**Student:** My test array has $M$ = 10⁶ contacts, and every one of them has to open. Each added contact is another chance to fail. Why shouldn't the dose grow in proportion to $M$?

**Lecturer:** Let us fix a model and count. Each contact absorbs a number $n$ of photons that is Poisson distributed with mean $N$:

$$P(n)=e^{-N}\frac{N^n}{n!}.$$

The contacts are independent and share the same $N$, which is proportional to the dose. A contact fails to open if $n\le aN$, with a threshold fraction $0\le a<1$. We call $1-a$ the relative margin. The model has no other way to fail. The yield $Y$ is the probability that all $M$ contacts open, and our target is $Y$ = 0.99.

**Student:** Then I would share out the risk and allow each contact a failure probability $(1-Y)/M$.

**Lecturer:** Independence tells us how to share it. If each contact fails with probability $p$, the yield is $(1-p)^M$. The largest allowed $p$ is therefore

$$p_*=1-Y^{1/M}=1-e^{-x},\qquad x=\frac{\ln(1/Y)}{M}.$$

Your expression is the first term of $x$ in powers of $1-Y$. To compare $p_*$ with $x$, write

$$p_*=x\,e^{-x/2}\,\frac{\sinh(x/2)}{x/2}.$$

Since $\sinh(x/2)\ge x/2$ and $1-e^{-x}\le x$,

$$x\,e^{-x/2}\le p_*\le x. \tag{1}$$

So $p_*$ lies below $\ln(1/Y)/M$ by at most the fraction $x/2$. For your array, $x$ = 1.005 × 10⁻⁸.

**Student:** That still falls as $1/M$. I see no logarithm.

**Lecturer:** It enters when we convert probability into photons. Take the smallest case, $a=0$. A contact then has two states: it is dark and fails if it absorbs nothing, and it opens if it absorbs one photon or more. Hence $p=P(0)=e^{-N}$. Setting $p=p_*$ gives the needed mean in closed form:

$$N_0=-\ln p_*=-\ln\left(1-Y^{1/M}\right).$$

The logarithm of (1) brackets it:

$$L\le N_0\le L+\frac{x}{2},\qquad L=\ln\frac{M}{\ln(1/Y)}. \tag{2}$$

Your array needs $N_0$ = 18.42 photons per contact, and $L$ differs from that by at most 5.0 × 10⁻⁹.

**Student:** That many on average, when a single photon does the job? What are the others for?

**Lecturer:** Each unit added to $N$ divides $p$ by $e$. It takes $\ln M$ = 13.82 photons to bring the expected number of dark contacts, $Mp$, down to one. At that point the yield is $(1-1/M)^M$ = 0.368. Another $-\ln\ln(1/Y)$ = 4.60 photons raise it to the target. Ten times as many contacts add $\ln 10$ = 2.30 to $L$.

The same steps work for any tail $p=e^{-gN}$ with a constant $g>0$. They give $N=N_0/g$, so that, to within $x/(2g)$,

$$N=\frac{1}{g}\ln\frac{M}{\ln(1/Y)}. \tag{3}$$

That is the general statement, and the two-state contact realises it with $g=1$.

**Student:** But you picked a case in which the tail is a single exponential. If a contact needs many photons, $p$ is a sum of Poisson terms. Why should any $g$ exist?

**Lecturer:** Let $0<a<1$ and choose a number $s$ between 0 and 1. The quantity $s^{\,n-aN}$ is at least 1 for every failing count and positive for the rest, so its average bounds $p$:

$$p\le s^{-aN}\sum_{n=0}^{\infty}P(n)\,s^n=\exp\left[N(s-1-a\ln s)\right].$$

The exponent is smallest at $s=a$. This gives the Chernoff bound

$$p\le e^{-gN},\qquad g=1-a+a\ln a. \tag{4}$$

At fixed relative margin $g$ is a constant, and $g\to1$ as $a\to0$, which recovers the two-state contact.

**Student:** An upper bound on $p$ shows that $N_0/g$ photons are enough. It does not show that I need them.

**Lecturer:** For that we need a lower bound. Let the threshold count $k=aN$ be a positive integer, so that

$$p=\sum_{n=0}^{k}P(n). \tag{5}$$

Keep the last term and use Stirling's inequality $k!\le e\sqrt{k}\,(k/e)^k$:

$$p\ge P(k)\ge\frac{e^{-N}(eN/k)^k}{e\sqrt{k}}=\frac{e^{-gN}}{e\sqrt{k}}. \tag{6}$$

The tail is thus $e^{-gN}$ times a prefactor between $1/(e\sqrt{k})$ and 1.

Now assume $a$ = 0.5, for which $g=(1-\ln 2)/2$ = 0.1534 and $N=2k$ runs over the even integers. Call $N_c$ the smallest even $N$ that meets the target. By (4), the first even integer at or above $N_0/g$ meets it. By (6) and $p\le p_*\le e^{-L}$, the value $N_c$ cannot be too small either. Together with (2), these give

$$L-1-\tfrac12\ln\frac{N_c}{2}\;\le\;gN_c\;<\;L+\frac{x}{2}+2g. \tag{7}$$

The right side keeps $\ln N_c$ from growing faster than $\ln L$. Dividing by $L$ then shows that $gN_c/L\to1$ as $M\to\infty$ at fixed $Y$.

**Student:** My array is finite. How far off is (3) there?

**Lecturer:** Evaluate the sum (5). With $N$ = 104 the yield is 0.9873, which misses the target. With $N_c$ = 106 it is 0.9907, which meets it. Equation (3) gives 120.0. Here are four array sizes at the same target yield:

| $M$ | $N_0$ for $a=0$ | $L/g$ for $a=1/2$ | $N_c$ for $a=1/2$ | $L/(gN_c)$ |
|---|---|---|---|---|
| 10³ | 11.51 | 75.0 | 64 | 1.17 |
| 10⁶ | 18.42 | 120.0 | 106 | 1.13 |
| 10⁹ | 25.32 | 165.1 | 150 | 1.10 |
| 10¹² | 32.23 | 210.1 | 194 | 1.08 |

**Student:** So the formula overshoots in every row, by 13 percent for my array.

**Lecturer:** It does, because it sets the prefactor to 1. For your array the prefactor at $N_c$ is $p\,e^{gN_c}$ = 0.108. The ratio in the last column falls from row to row, and (7) takes it to 1. Compare the increments as well. Each row has a thousand times the contacts of the row before, for which (3) charges 45.0 more photons. The sums charge 42, 44 and 44.

The mean number of photons per contact needed for $Y$ = 0.99 is plotted here against $M$ on a logarithmic axis, where (3) is a straight line. At $a=1/2$ that line is steeper than the one for the two-state contact by the factor $1/g$ = 6.52. The points are the four values of $N_c$ from the table, which lie a little below the line for $a=1/2$ and rise at nearly its slope.

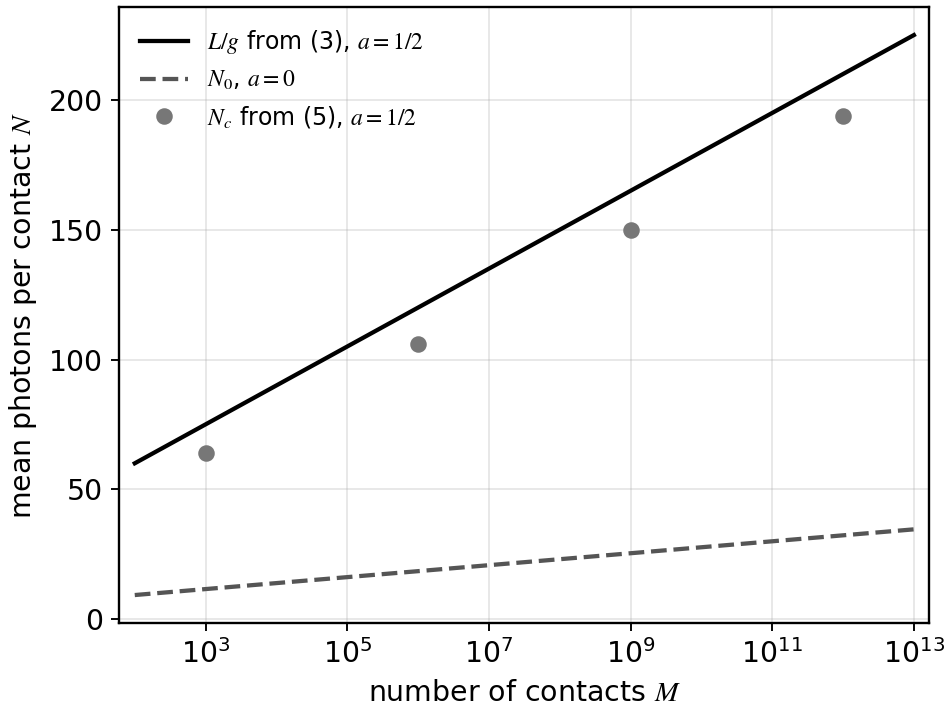

**Student:** Wait. If I turn up the dose and keep the threshold count $k$, then $a=k/N$ falls and $g$ changes.

**Lecturer:** Yes, and that breaks the premise of fixed relative margin. In the $a=1/2$ columns each row has its own threshold, $k=N_c/2$, raised along with the dose. The margin matters because it sets $g$. With $\delta=1-a$, expanding (4) gives

$$g=\frac{\delta^2}{2}+\frac{\delta^3}{6}+\dots,$$

so for a narrow margin the photon number in (3) grows as $1/\delta^2$. An assumed $a$ = 0.8 has $g$ = 0.0215 and raises $L/g$ for your array to 857, a factor of 7.14 above its value at $a=1/2$. Going from your array to the last row of the table raises $L/g$ by the smaller factor 1.75.

**Student:** And what does the larger array cost in dose?

**Lecturer:** A photon of wavelength $\lambda$ carries the energy $hc/\lambda$, with $h$ Planck's constant and $c$ the speed of light. If a square contact of side $w$ absorbs a fraction $\eta$ of the light that falls on it, the incident dose is

$$D=\frac{N\,hc}{\lambda\,\eta\,w^2}.$$

Take $\lambda$ = 13.5 nm and the assumed model values $w$ = 20 nm and $\eta$ = 0.2. At $a=1/2$ and $N=N_c$, the model needs 1.95 mJ/cm² for 10⁶ contacts and 3.57 mJ/cm² for 10¹². For independent contacts with Poisson counts, at fixed relative margin and fixed yield, multiplying $M$ by a factor $r$ adds $(\ln r)/g$ photons per contact in (3), and so adds the dose $hc\ln r/(g\lambda\eta w^2)$.